\section*{How does a phosphorus donor pair in silicon respond to spacing, repulsion and screening in RHF, UHF and the exact Hubbard dimer?}

I describe two P donors in silicon as a Hubbard dimer with two electrons. What happens to the restricted Hartree--Fock (RHF) energy, the unrestricted (UHF) energy, the site moment and the exact energy if I move the donors apart, raise the on-site repulsion, or increase the dielectric constant? I would like to predict the sign and size of each effect before recalculating. Does UHF follow the exact response?

\section*{Answer}

Each change acts through the hopping $t$ and the repulsion $U$, so the plan is to find the energies as functions of these two and then differentiate.

\subsection*{The three energies}

Take one orbital per donor, orthonormal and without a valley index, and no interaction between the sites:
\begin{equation}
H=-t\sum_\sigma\left(c^\dagger_{1\sigma}c_{2\sigma}+c^\dagger_{2\sigma}c_{1\sigma}\right)+U\sum_{i=1,2}n_{i\uparrow}n_{i\downarrow},\qquad t,U>0 .
\end{equation}
Two decoupled neutral donors have zero energy.

Put the electron of spin $\sigma$ in the real orbital $\cos\theta_\sigma|1\rangle+\sin\theta_\sigma|2\rangle$, and write $s_\sigma=\sin2\theta_\sigma$, $z_\sigma=\cos2\theta_\sigma$. The determinant has the energy
\begin{align}
E&=-t(s_\uparrow+s_\downarrow)+\frac U2(1+z_\uparrow z_\downarrow)\nonumber\\
&=\sum_\sigma\left(-ts_\sigma+\frac U4s_\sigma^2\right)+\frac U4(z_\uparrow+z_\downarrow)^2 .
\end{align}
RHF requires equal orbitals, and the first line is then lowest at $s_\sigma=1$:
\begin{equation}
E_{\rm RHF}=-2t+\frac U2 .
\end{equation}
In UHF the square in the second line vanishes for $z_\uparrow=-z_\downarrow$, and each term of the sum is lowest at $s_\sigma=\min(1,2t/U)$. For $U\le2t$ this gives RHF again. For $U>2t$ the site moment $m=|\langle n_{1\uparrow}-n_{1\downarrow}\rangle|=|z_\uparrow|$ and the energy are
\begin{equation}
m=\sqrt{1-\frac{4t^2}{U^2}},\qquad E_{\rm UHF}=-B,\qquad B=\frac{2t^2}{U}.
\end{equation}

The full two-electron space contains a triplet at energy $0$, an odd ionic singlet at $U$, and two even singlets: a covalent one at $0$ and an ionic one at $U$, coupled by $-2t$. The lower root of $E(E-U)=4t^2$ is therefore the exact ground-state energy of the model,
\begin{equation}
E_0=\frac U2-\sqrt{\frac{U^2}{4}+4t^2}=-J ,
\end{equation}
where $J$ is also the singlet--triplet gap. For $U>2t$,
\begin{equation}
\frac BJ=\frac14\left(1+\frac1q\right),\qquad q=\frac{U}{\sqrt{U^2+16t^2}} .
\end{equation}
At large $U/t$, $q\to1$ and $E_0\simeq-4t^2/U$, of which UHF recovers half. The reason is that the UHF determinant contains the zero-energy triplet with weight $m^2/2\to1/2$, while its singlet part has the energy $-B/(1-m^2/2)\simeq-4t^2/U$.

\subsection*{Response rules}

Differentiation gives, for $U>2t$,
\begin{align}
d\ln B&=2\,d\ln t-d\ln U, & d\ln J&=(1+q)\,d\ln t-q\,d\ln U,\nonumber\\
dm&=k\,d\ln(U/t), & dE_{\rm RHF}&=-2t\,d\ln t+\frac U2\,d\ln U,
\label{eq:rules}
\end{align}
with $k=(1-m^2)/m>0$. Hence
\begin{equation}
d\ln B-d\ln J=(1-q)\,d\ln(t/U).
\end{equation}
As $U/t$ grows, the relative response of UHF approaches the exact one, although $B$ approaches half of $J$.

\subsection*{The donor pair}

Assume hydrogenic envelopes $\phi_i=(\pi a^3)^{-1/2}\exp(-r_i/a)$ on donors a distance $R$ apart, with $r_i$ the distance from donor $i$. Set their overlap to zero in $H$. As a further premise, take $U$ to be the Coulomb repulsion of two electrons in one envelope and $t$ the matrix element of $e^2/(4\pi\varepsilon_0\varepsilon r_2)$ between $\phi_1$ and $\phi_2$. These hydrogenic integrals are
\begin{equation}
U=\frac58E_c,\qquad t=E_c(1+x)\exp(-x),\qquad E_c=\frac{e^2}{4\pi\varepsilon_0\varepsilon a},\qquad x=\frac Ra .
\label{eq:par}
\end{equation}
It follows that
\begin{equation}
d\ln U=d\ln E_c,\qquad d\ln t=d\ln E_c-g\,d\ln x,\qquad g=\frac{x^2}{1+x}.
\end{equation}

Use the compiled static dielectric constant of silicon, $\varepsilon=11.7$ (Ioffe Institute, 300 K), an assumed radius $a=2$ nm, and $R=8$ nm. All the following numbers belong to this model. They are $U=38.5$ meV, $t=5.64$ meV and $U/t=6.82$, so the UHF solution exists, with $m=0.956$. The energies are
\begin{equation}
E_{\rm RHF}=7.96\ \text{meV},\qquad E_{\rm UHF}=-1.65\ \text{meV},\qquad E_0=-3.06\ \text{meV},
\end{equation}
and the response coefficients are $g=3.20$, $q=0.863$ and $k=0.0898$.

\subsection*{Four small changes, by reasoning}

In each case multiply one parameter by $1.05$, so that its logarithm rises by $\delta=0.0488$, and apply Eq.~\eqref{eq:rules} to first order in $\delta$.

\textbf{(a) Larger spacing.} $U$ belongs to one centre and stays fixed, while $\ln t$ falls by $g\delta$. Weaker hopping means weaker binding and a larger moment:
\begin{equation}
\Delta\ln B=-2g\delta,\qquad \Delta\ln J=-(1+q)g\delta,\qquad \Delta m=kg\delta .
\end{equation}
The RHF energy rises by $2tg\delta$. As $R\to\infty$ it tends to $U/2$, whereas $B$ and $J$ tend to zero, because RHF keeps a probability of $1/2$ for finding both electrons on the same donor.

\textbf{(b) Larger $U$ at fixed $t$.} Here $U$ is varied independently of Eq.~\eqref{eq:par}. Binding comes from mixing with the ionic state, which now costs more:
\begin{equation}
\Delta\ln B=-\delta,\qquad \Delta\ln J=-q\delta,\qquad \Delta m=k\delta .
\end{equation}
The exact energy rises by $qJ\delta$ and the RHF energy by $U\delta/2$, which is 7.29 times as much.

\textbf{(c) Larger $\varepsilon$ at fixed radius.} Both $t$ and $U$ scale as $1/\varepsilon$, so every energy does, and the moment is unchanged:
\begin{equation}
\Delta\ln B=\Delta\ln J=-\delta,\qquad \Delta m=0 .
\end{equation}
Since $U>4t$ here, $E_{\rm RHF}$ is positive and falls by $E_{\rm RHF}\delta$, while the negative $E_{\rm UHF}$ and $E_0$ rise. RHF thus gives the wrong sign for this response.

\textbf{(d) Larger $\varepsilon$ at fixed effective mass $\mu$.} Now let the radius follow the hydrogenic relation $a=4\pi\varepsilon_0\varepsilon\hbar^2/(\mu e^2)$. Then $E_c\propto\varepsilon^{-2}$ and $x\propto\varepsilon^{-1}$, so $\Delta\ln U=-2\delta$ and $\Delta\ln t=(g-2)\delta$. The energy scale shrinks, but the envelopes reach farther:
\begin{equation}
\Delta\ln B=(2g-2)\delta,\qquad \Delta\ln J=\left[(1+q)g-2\right]\delta,\qquad \Delta m=-kg\delta .
\end{equation}
With $g>2$ the longer reach wins. Binding strengthens, opposite to case (c), the moment falls, and $E_{\rm RHF}$ falls by $[2t(g-2)+U]\delta$.

\subsection*{The same changes, by calculation}

The recalculated rows use the changed $t$ and $U$ in the closed formulas for the energies and the moment.

\begin{center}
\begin{tabular}{llrrrr}
\hline
Change & & $100\,\Delta\ln B$ & $100\,\Delta\ln J$ & $100\,\Delta m$ & $\Delta E_{\rm RHF}$ (meV)\\
\hline
(a) $R$ & predicted & $-31.2$ & $-29.1$ & $1.40$ & $1.76$\\
 & recalculated & $-32.2$ & $-30.2$ & $1.23$ & $1.67$\\
(b) $U$ & predicted & $-4.9$ & $-4.2$ & $0.44$ & $0.94$\\
 & recalculated & $-4.9$ & $-4.2$ & $0.42$ & $0.96$\\
(c) $\varepsilon$, fixed $a$ & predicted & $-4.9$ & $-4.9$ & $0$ & $-0.39$\\
 & recalculated & $-4.9$ & $-4.9$ & $0$ & $-0.38$\\
(d) $\varepsilon$, fixed $\mu$ & predicted & $21.5$ & $19.3$ & $-1.40$ & $-2.54$\\
 & recalculated & $20.6$ & $18.2$ & $-1.60$ & $-2.41$\\
\hline
\end{tabular}
\end{center}

Every predicted sign is confirmed, and the predicted changes of $\ln B$ and $\ln J$ agree with the recalculated ones to within a tenth of their size. In all four cases the UHF energy moves in the same direction as the exact energy.

\subsection*{A large change: bringing the donors together}

The ratio $U/t=5\exp(x)/[8(1+x)]$ increases with $x$, so reducing $R$ lowers the moment until it vanishes at $U=2t$. The condition $(1+x)\exp(-x)=5/16$ gives $x=2.38$, or $R=4.76$ nm. On approaching this spacing $k$ diverges, and $B/J$ rises from its initial $0.540$ to $(1+\sqrt5)/4$.

At $R=4$ nm the prediction is therefore $m=0$, with UHF equal to RHF. The calculation gives $U/t=1.54$, below $2$, and $E_{\rm UHF}=E_{\rm RHF}=-30.7$ meV against $E_0=-34.3$ meV. The exact ground state is a singlet at every spacing, with zero site moment and an energy that is smooth in $R$, so the threshold is a property of the single-determinant approximation.

The UHF energy branches off the RHF energy at $R=4.76$ nm, while the exact energy passes smoothly below both, as the plot of the three against the spacing shows for $\varepsilon=11.7$ and $a=2$ nm. At larger spacings UHF follows the exact energy towards zero, whereas RHF turns positive and approaches $U/2=19.2$ meV.

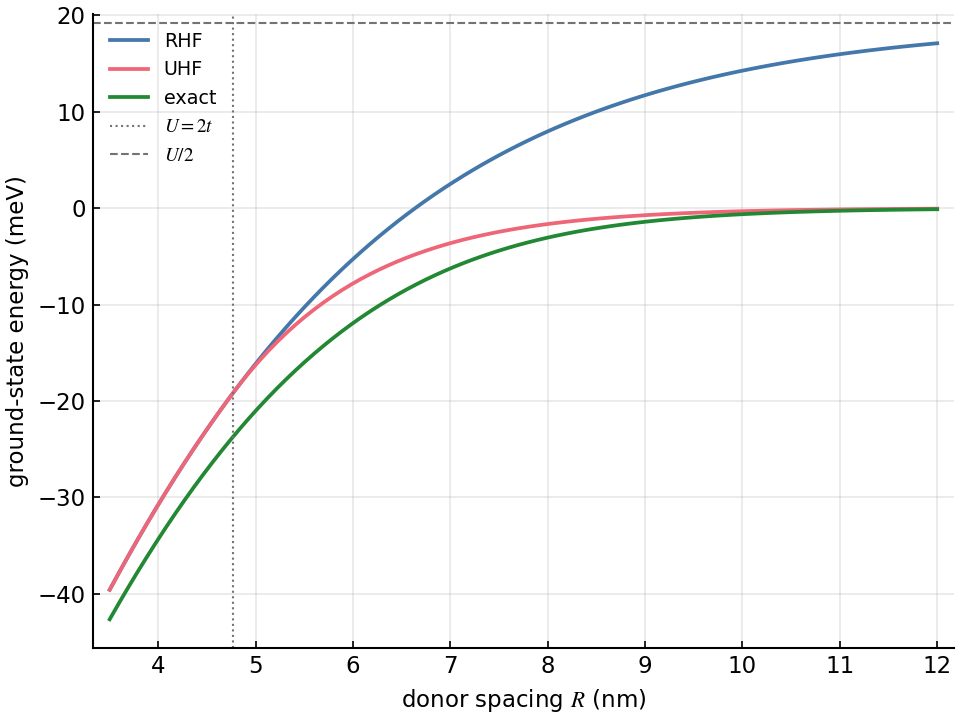

